Dear colleague,

When tin clusters on Si(111) coarsen during an anneal, their mean diameter d̄ follows d̄^q − d̄₀^q = K t, and the exponent q depends on how tin travels between clusters. I derive below q = 2 for exchange through the vapour, q = 3 for exchange limited by the cluster perimeter, q = 4 up to a logarithm for exchange limited by diffusion on the substrate, and q = 7 for clusters that migrate and merge. I then use the laws to read an exponent from three diameters.

1. PREMISES AND CONVENTIONS

Temperature is constant. Each cluster is a hemisphere of diameter d sitting on its flat face, so the contact angle is a right angle. Its volume, free area and perimeter are

v = πd³/12,  a = πd²/2,  perimeter = πd.

All densities are per unit area of substrate. N is the number of clusters and Φ the volume of tin in them, so Φ is a length. Φ is constant: no tin is lost, and the amount held in the vapour or as adatoms does not change. Angle brackets denote an average over the clusters.

As mean diameter I use the ratio of volume to surface moments,

d̄ = ⟨d³⟩/⟨d²⟩.

The free cluster area per substrate area is S = N⟨a⟩ = (π/2)N⟨d²⟩, while Φ = (π/12)N⟨d³⟩. Dividing the two gives

S = 6Φ/d̄.  (1)

The last general premise is self-similarity: from t = 0 on, the distribution of d/d̄ keeps its shape. Every other mean diameter, such as ⟨d⟩, is then a fixed multiple of d̄ and follows a law with the same q.

2. WHY SMALL CLUSTERS FEED LARGE ONES

Let γ be the free energy per area of the tin surface, taken as isotropic. By Young's law, a right contact angle means that the tin–silicon interface costs as much per area as the bare silicon it replaces. The flat face therefore adds nothing to the size-dependent free energy, which is G = γπd²/2. Its increase per volume added is

dG/dv = (γπd)/(πd²/4) = 4γ/d.

With Ω the volume per tin atom, an atom in a cluster of diameter d has a chemical potential 4γΩ/d above that in bulk tin. I treat the vapour and the adatoms on silicon as ideal and dilute, so their chemical potential varies as kT ln c, with k Boltzmann's constant and c the concentration. Equilibrium with the cluster requires

c(d) = c∞ exp(ℓ/d),  ℓ = 4γΩ/(kT),

where c∞ belongs to bulk tin. I take ℓ ≪ d and use the linear form for all clusters:

c(d) = c∞(1 + ℓ/d).  (2)

The vapour pressure p(d) obeys the same relation with p∞ in place of c∞.

The surroundings hold one common concentration c, or pressure p. I express it through a critical diameter d_c, defined by c = c∞(1 + ℓ/d_c). A cluster with d = d_c is in equilibrium with the surroundings, and

c − c(d) = c∞ℓ(1/d_c − 1/d).  (3)

Clusters larger than d_c grow and smaller ones shrink.

3. THREE ROUTES FOR ATOMS

In each route I find dv/dt and divide by dv/dd = πd²/4 to obtain dd/dt.

Route one: vapour. The pressure is uniform, each arriving atom sticks, and exchange takes place over the whole free area. Kinetic theory gives an arrival rate per area p/√(2πmkT), with m the atomic mass. Detailed balance gives an evaporation rate per area p(d)/√(2πmkT). Hence

dv/dt = Ω(πd²/2)[p − p(d)]/√(2πmkT),
dd/dt = A₂(1/d_c − 1/d),  A₂ = 2Ωp∞ℓ/√(2πmkT).

The area cancels the d² from the volume, so no further power of d remains.

Route two: perimeter. Adatoms spread so quickly that c is uniform up to the cluster edge, and the slow step is attachment or detachment there. Let κ, a velocity, be the attachment rate per length of edge and per adatom concentration. Then

dv/dt = Ωπdκ[c − c(d)],
dd/dt = (A₃/d)(1/d_c − 1/d),  A₃ = 4Ωκc∞ℓ.

Route three: diffusion on the substrate. Attachment is now fast, so the concentration at the edge r = d/2 equals c(d). At an outer radius r = λd/2 it has reached the common value c. Between the two circles the adatoms, with diffusion coefficient D_a, are in a steady state, so r dc/dr is constant. The solution with the two boundary values is

c(r) = c(d) + [c − c(d)] ln(2r/d)/ln λ.

The inflow through any circle is 2πrD_a dc/dr = 2πD_a[c − c(d)]/ln λ. It gives

dv/dt = 2πΩD_a[c − c(d)]/ln λ,
dd/dt = (A₄/d²)(1/d_c − 1/d),  A₄ = 8ΩD_a c∞ℓ/ln λ.

I take λ equal for all clusters at a given moment. For now it is also constant in time; section 5 removes that restriction.

The three results share one form:

dd/dt = A_q d^(2−q)(1/d_c − 1/d),  q = 2, 3, 4.  (4)

4. FROM ONE CLUSTER TO THE MEAN SIZE

Equation (4) contains d_c, which conservation of volume determines. Since Φ is constant, the sum of d² dd/dt over all clusters vanishes. A cluster that disappears does so at zero volume and contributes no jump. Therefore

d_c = ⟨d^(4−q)⟩/⟨d^(3−q)⟩.  (5)

This is ⟨d²⟩/⟨d⟩ for q = 2, ⟨d⟩ for q = 3 and 1/⟨1/d⟩ for q = 4. Each is a mean diameter, so under self-similarity d̄ = βd_c with a constant β.

Now put x = d/d_c and define

ν = d_c^(q−1)(dd_c/dt)/A_q.

Differentiating x and inserting (4) gives

dx/dt = A_q d_c^(−q) w(x),  w(x) = x^(2−q) − x^(1−q) − νx.  (6)

Let g(x) be the normalised distribution of x. The number of clusters per interval of x is N g(x), and its continuity equation reads

∂(N g)/∂t + ∂(N g dx/dt)/∂x = 0.

Constant volume makes N proportional to d_c^(−3), so (dN/dt)/N = −3νA_q d_c^(−q). Inserting this and dividing by the common factor leaves

d(w g)/dx = 3νg.  (7)

Written out, (7) says

d[(x^(2−q) − x^(1−q))g]/dx = ν[d(xg)/dx + 3g].

The left side and the bracket on the right do not depend on time. The bracket is not zero for all x, because that would require g ∝ x^(−4), which cannot be normalised over sizes reaching down to zero. Hence ν is constant. Its definition then integrates at once:

d_c^(q−1) dd_c/dt = νA_q  ⇒  d_c^q − d_c0^q = qνA_q t,

with d_c0 the initial value. Multiplying by β^q gives the law for the mean diameter:

d̄^q − d̄₀^q = K_q t,  K_q = qνβ^q A_q.  (8)

This yields q = 2 for the vapour, q = 3 for the perimeter and q = 4 for substrate diffusion at constant λ.

The value of ν requires one more premise. I take the Lifshitz–Slyozov–Wagner solution, for which w(x) touches zero from below without crossing it. Since w = x[f(x) − ν] with f = x^(1−q) − x^(−q), this means that ν is the maximum of f. Setting

df/dx = (1−q)x^(−q) + q x^(−q−1) = 0

gives x_m = q/(q−1), and therefore

ν = (q−1)^(q−1)/q^q,  K_q = β^q[(q−1)/q]^(q−1)A_q.

The distribution ends at x_m. For the vapour route, ν = 1/4, x_m = 2 and w = −(2−x)²/(4x). Equation (7) is then solved by

g(x) ∝ x(2−x)^(−5) exp[−6/(2−x)],  0 < x < 2.

This solution must also respect (5). Multiply (7) by x³ and integrate by parts. The boundary term x³wg vanishes at both ends, so

−3∫x²w g dx = 3ν∫x³g dx,

or ∫x²(w + νx)g dx = 0. With w + νx = 1 − 1/x this states ⟨x²⟩ = ⟨x⟩, which is (5) for q = 2.

5. THE LOGARITHM IN SUBSTRATE DIFFUSION

As clusters disappear, the survivors draw from wider surroundings, so λ grows. I fix it by a cell condition: the circle of radius λd̄/2 contains, at the mean loading Φ, the volume of one cluster of diameter d̄. Thus

Φπ(λd̄/2)² = πd̄³/12  ⇒  λ² = d̄/(3Φ).

With L = ln[d̄/(3Φ)] we have ln λ = L/2, and I require d̄ > 3Φ so that L is positive.

A₄ now depends on time, but it remains the same for all clusters. The argument from (6) to (7) used A_q as a common factor and nowhere required it to be constant, so ν is still constant. Consequently d̄³ dd̄/dt is proportional to 1/L, or

4d̄³ L dd̄/dt = K_L,

with K_L constant. The left side is the time derivative of d̄⁴(L − 1/4), because d̄ dL/dd̄ = 1. Integration gives

d̄⁴(L − 1/4) − d̄₀⁴(L₀ − 1/4) = K_L t,  (9)

where L₀ is the initial L. This is the meaning of "q = 4 up to a logarithm".

The effect on an apparent exponent follows from the slope. For a pure power law dd̄/dt ∝ d̄^(1−q), so a local exponent can be defined as

q_loc = 1 − d ln(dd̄/dt)/d ln d̄.

For dd̄/dt ∝ 1/(d̄³L) this gives

q_loc = 4 + 1/L.  (10)

The logarithm therefore raises the apparent exponent above 4, by an amount that shrinks as the clusters grow.

6. CLUSTERS THAT MIGRATE AND MERGE

Now switch off atomic exchange between clusters and let whole clusters move. The motion comes from tin atoms hopping on the cluster's own surface. Let ρ be the number of mobile atoms per free area and D_s their surface diffusion coefficient. I assume that hops are statistically independent and that the hemisphere follows its centre of mass.

A displacement of one atom moves the centre of mass by the fraction Ω/v of that displacement. Consider the component along a direction X in the substrate plane. At a point where the surface normal has component n_X along X, the mean square displacement along X is reduced by the factor 1 − n_X². In spherical angles n_X = sin θ cos φ, and the average of 1 − n_X² over the hemisphere is 2/3. Independent displacements add in mean square, so the cluster's diffusion coefficient is

D_p = (2/3)ρ(πd²/2)D_s(Ω/v)² = B d^(−4),  B = 48ρΩ²D_s/π.

The number of moving atoms contributes d², and the squared shift per atom contributes d^(−6).

Two clusters that touch merge at once into a hemisphere with their combined volume. Their relative motion has diffusion coefficient D_p(d₁) + D_p(d₂). As in route three, steady capture in two dimensions gives a rate coefficient Λ[D_p(d₁) + D_p(d₂)], where Λ is 2π divided by the logarithm of the ratio of outer to capture radius. I hold Λ constant and equal for all pairs.

Each merger removes one cluster. Summing over pairs, with a factor 1/2 because each pair occurs twice in the double sum, gives

dN/dt = −(1/2)Λ⟨⟨D_p(d₁) + D_p(d₂)⟩⟩N² = −Λ⟨D_p⟩N²,

where the double bracket averages over both partners independently.

Define the shape constants m₃ = ⟨(d/d̄)³⟩ and m₄ = ⟨(d̄/d)⁴⟩. They are constant by self-similarity, and m₄ is taken to be finite. Then

⟨D_p⟩ = B m₄ d̄^(−4),  N = 12Φ/(πm₃d̄³).

The second relation is conservation of volume. It also gives dN/dt = −3(N/d̄) dd̄/dt. Equating the two expressions for dN/dt,

3(N/d̄) dd̄/dt = ΛB m₄ d̄^(−4)N²,
dd̄/dt = (1/3)ΛB m₄ d̄^(−3)N = [4ΛBΦm₄/(πm₃)] d̄^(−6).

Multiplying by 7d̄⁶ and integrating,

d̄⁷ − d̄₀⁷ = K₇t,  K₇ = 28ΛBΦm₄/(πm₃).  (11)

Of the seven powers, four come from the slowing of the clusters and three from the falling number of partners. The same steps with D_p ∝ d^(−s) give q = s + 3.

7. THE SAME LAW FOR SURFACE AREA

If you follow the free area instead of the diameter, use (1). For any of the pure power laws, q d̄^(q−1) dd̄/dt = K_q, so

−dS/dt = 6Φd̄^(−2) dd̄/dt = (6ΦK_q/q) d̄^(−q−1).

Replacing d̄ by 6Φ/S gives

−dS/dt = k_S S^(q+1),  k_S = K_q/[q(6Φ)^q].  (12)

The order of the area decay is thus one more than the growth exponent: 3, 4, 5 and 8 for the four mechanisms. Conversely, integrating (12) and inserting (1) restores the diameter law, so the two forms are equivalent at constant Φ.

8. READING THE EXPONENT FROM THREE DIAMETERS

Take a model anneal of tin clusters on Si(111) with invented readings. The tin loading is Φ = 0.5 nm. The mean diameter d̄ is 8 nm at the start, 12 nm after 1000 s and 17.3 nm after 6000 s. By (1), the free tin area per substrate area falls from 0.375 to 0.173.

First leave q free. Eliminating K between the two later readings gives

(d̄₂^q − d̄₀^q)/(d̄₁^q − d̄₀^q) = t₂/t₁.

This has at most one positive solution. To see it, put u_i = ln(d̄_i/d̄₀), so the left side is (e^(qu₂) − 1)/(e^(qu₁) − 1). The derivative of its logarithm with respect to q is

u₂/(1 − e^(−qu₂)) − u₁/(1 − e^(−qu₁)).

The function y/(1 − e^(−y)) increases for y > 0, because e^y > 1 + y. With u₂ > u₁ the derivative is positive, and the left side rises steadily with q. The solution for your three readings is q = 4.50.

That value is none of the four integers, so compare it with (10). The local exponent for substrate diffusion is 4.60 at the first diameter and 4.41 at the last. The fitted value lies between them.

As a second test, fix the constant of each law from the first two readings and predict the third:

Vapour, q = 2: K₂ = 0.0800 nm²/s, predicted d̄ = 23.3 nm
Perimeter, q = 3: K₃ = 1.22 nm³/s, predicted d̄ = 19.8 nm
Substrate diffusion, q = 4, constant λ: K₄ = 16.6 nm⁴/s, predicted d̄ = 18.0 nm
Substrate diffusion with its logarithm, equation (9): K_L = 32.1 nm⁴/s, predicted d̄ = 17.3 nm
Migration and merging, q = 7: K₇ = 3.37 × 10⁴ nm⁷/s, predicted d̄ = 15.4 nm

The third reading was 17.3 nm. Of the five laws, substrate diffusion with its logarithm comes closest, and its constant-λ form comes second. For this model anneal, the fitted exponent of 4.50 is therefore accounted for by q = 4 together with the slow growth of λ.

The five growth laws meet at the first two readings and then fan out, and the curve for substrate diffusion with its logarithm passes closest to the third. Plotted is the mean diameter d̄ against annealing time at a loading of Φ = 0.5 nm, with the constant of each law fixed by the readings at the start and after 1000 s.

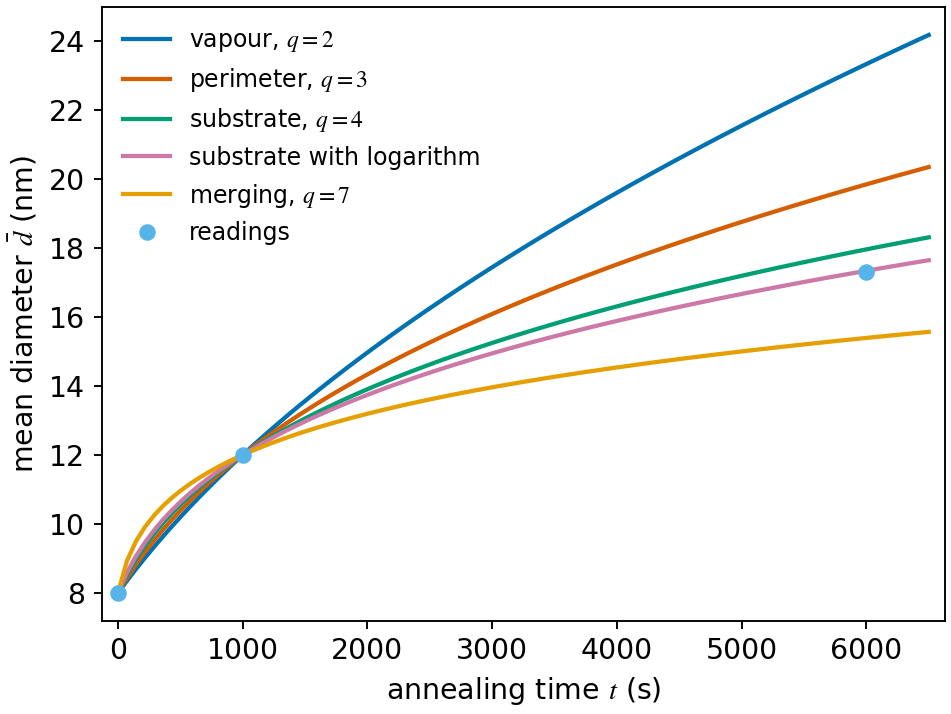

